Small-signal conductance and corner frequency of a floating sheath

Student: An ion flux probe in an SF6 etch plasma is wired through a capacitor, so no direct current flows. How can its sheath have a conductance?

Lecturer: Zero mean current does not mean zero slope. Let V be the potential of the sheath edge minus that of the probe, and count current I as positive from plasma to probe. The conductance is G = dI/dV, taken at the floating voltage V_f where I = 0.

Student: Then what are you assuming about the plasma?

Lecturer: These premises:

(a) The sheath is planar and collisionless, and the probe of area A emits no particles.
(b) At the sheath edge there is one species of cold, singly charged positive ion, of mass M. Negative ions are absent there and inside the sheath, so electrons and positive ions have the same edge density n_s.
(c) Electrons enter the sheath with a Maxwellian distribution of temperature Te. They cross it in a time short against the signal period, so their current follows the instantaneous V.
(d) Ions enter at the Bohm speed u_B = √(kTe/M). Their current is saturated, meaning independent of V:

I_i = e n_s u_B A   (1)

Student: Electrons are repelled by the probe. Why should their current have a simple form?

Lecturer: Because the sheath acts as an energy filter. An electron of mass m moving toward the probe at speed v arrives if its kinetic energy mv²/2 exceeds eV. Let v_min be the speed at which the two are equal. The electron current is therefore

I_e = e A n_s √(m/(2πkTe)) ∫ v exp(−mv²/(2kTe)) dv, from v = v_min to ∞.

The integrand is the derivative of −(kTe/m) exp(−mv²/(2kTe)), so

I_e = I_0 exp(−eV/(kTe)), with I_0 = e n_s A √(kTe/(2πm))   (2)

The net current is I = I_i − I_e. Differentiating with I_i constant gives

dI/dV = (e/(kTe)) I_0 exp(−eV/(kTe)) = e I_e/(kTe).

At the floating voltage I_e = I_i, hence

G = e I_i/(kTe)   (3)

Student: You differentiated the electron current, yet the answer contains the ion current. That looks like a swap.

Lecturer: It is the floating condition at work. The slope belongs to the electrons, and the zero of net current fixes their current at I_i. To see what "small signal" requires, put V = V_f + v:

I = I_i [1 − exp(−ev/(kTe))] = I_i [ev/(kTe) − (ev/(kTe))²/2 + …]

The first term is Gv. The second is smaller than the first by the factor e|v|/(2kTe), so the linear result needs e|v| ≪ kTe.

Student: Now the capacitance. You will write ε0A/s, as if the sheath were two metal plates. But it is full of ions.

Lecturer: The ions need two further premises:

(e) For the space charge, the electron density drops to zero at a sharp edge, a distance s from the probe. Beyond the edge the plasma is neutral and its field is taken as zero.
(f) The ion density n_i(x) is frozen during a signal period, with x measured from the probe.

By Gauss's law the field at x points to the probe and has the magnitude (e/ε0) ∫ n_i dx′, from x to s. Integrating it across the sheath and exchanging the order of integration gives

V = (e/ε0) ∫ x n_i(x) dx, from 0 to s.

The charge on the probe is −Q, with

Q = e A ∫ n_i(x) dx, from 0 to s.

When V changes, the electron edge moves and the ions stay. So

dV/ds = e s n_i(s)/ε0 and dQ/ds = e A n_i(s).

The ratio is

C = dQ/dV = ε0A/s   (4)

The ion density has cancelled. The added charge appears at the edge, a distance s from the probe, just as on a plate.

Student: Does freezing the ions spoil the constant ion current?

Lecturer: No. With n_i constant in time, continuity makes the ion flux the same at every x, and at the edge it is the Bohm flux.

Student: And why are G and C in parallel rather than in series?

Lecturer: Charge conservation at the probe decides. The current leaving through the wire is the arriving particle current minus the rate of change of the probe charge −Q. That is I + dQ/dt, which for a small signal is Gv + C dv/dt. With v proportional to exp(iωt), the admittance is

Y = G + iωC   (5)

The conduction and displacement amplitudes are equal at ω_c = G/C, where the current leads the voltage by π/4. Below ω_c conduction is larger and the sheath is mainly resistive; above it displacement is larger and the sheath is mainly capacitive.

Student: Then the corner should depend on the probe area.

Lecturer: Insert (1), (3) and (4):

ω_c = [e² n_s u_B A/(kTe)] · [s/(ε0A)] = u_B s/λ_D², with λ_D = √(ε0kTe/(n_s e²)).

The area cancels. With the ion plasma frequency ω_pi = √(n_s e²/(ε0M)), the product λ_D ω_pi equals √(kTe/M), which is u_B. Therefore

ω_c = ω_pi s/λ_D   (6)

Both λ_D and ω_pi contain the edge density n_s, because that is the density in the Bohm flux.

Student: You still owe me s. If I may choose it freely, I can put the corner anywhere.

Lecturer: The floating condition fixes it. Setting I_i = I_e in (1) and (2) gives exp(eV_f/(kTe)) = √(M/(2πm)), so

η_f = eV_f/(kTe) = ½ ln(M/(2πm))   (7)

Next, find the static ion profile at this voltage. Let ζ = s − x be the distance from the edge and η the potential drop from the edge in units of kTe/e. Energy conservation gives the ion speed u_B√(1+2η), and continuity gives n_i = n_s/√(1+2η). Poisson's equation becomes

λ_D² d²η/dζ² = 1/√(1+2η).

Multiply by dη/dζ and integrate from the edge, where η and dη/dζ vanish:

(λ_D²/2)(dη/dζ)² = √(1+2η) − 1.

The potential drop grows toward the probe, so take the positive root. With w = √(1+2η) and dη = w dw,

dζ = λ_D w dw/√(2(w−1)).

Integrate from w = 1 to W = √(1+2η_f), using w = (w−1) + 1:

s/λ_D = (√2/3)(W + 2)√(W − 1)   (8)

In this model the ratio ω_c/ω_pi therefore depends on M/m alone.

Student: Then show me a probe. What would I compute from its reading?

Lecturer: Take a disc of 1 cm² with an ion current reading of 0.25 mA. The model assumes kTe = 3 eV and SF5⁺ as the sole positive ion, with M = 127 amu. The signal has an amplitude of 0.1 V and a frequency of 13.56 MHz.

First the edge quantities:

u_B = 1510 m/s
n_s = I_i/(e u_B A) = 1.03 × 10¹⁰ cm⁻³
λ_D = 0.127 mm
ω_pi = 1.19 × 10⁷ s⁻¹

Then the sheath, from (7) and (8):

V_f = 15.8 V
s/λ_D = 3.93
s = 0.498 mm

Finally the circuit elements and the corner:

G = 0.0833 mA/V
C = 1.78 pF
ω_c = 4.69 × 10⁷ s⁻¹
ω_c/(2π) = 7.46 MHz

Student: Is the signal small enough, and on which side of the corner is it?

Lecturer: At the voltage peak, the quadratic term in the conduction current is 0.0167 of the linear one. The signal frequency lies above the corner: the displacement amplitude is 1.82 times the conduction amplitude, and the current leads the voltage by 61.2°. So this sheath is mainly capacitive at the signal frequency.

The admittance magnitude |Y| is plotted against frequency together with its two parts, G and ωC, for the disc of 1 cm² with I_i = 0.25 mA, kTe = 3 eV and M = 127 amu held fixed. The two parts cross at the corner, 7.46 MHz. Toward low frequency |Y| levels off at G, and above the corner, where the signal lies, it approaches the rising line ωC.

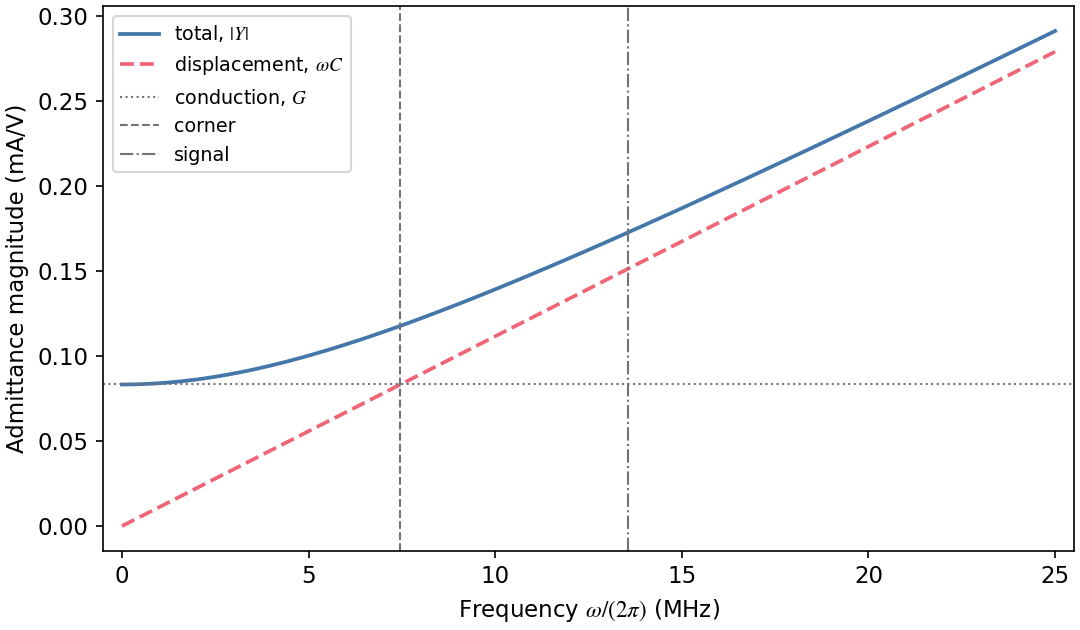

Student: One last objection. You froze the ions, but the corner is tied to the ion plasma frequency. Is that not circular?

Lecturer: It is a premise, and the result shows where it is being used: here the corner lies at 3.93 times ω_pi. The conductance (3) needs a saturated ion current, while the capacitance (4) needs the frozen profile. The corner formula (6) therefore holds under both conditions, with n_s, λ_D and ω_pi all taken at the sheath edge.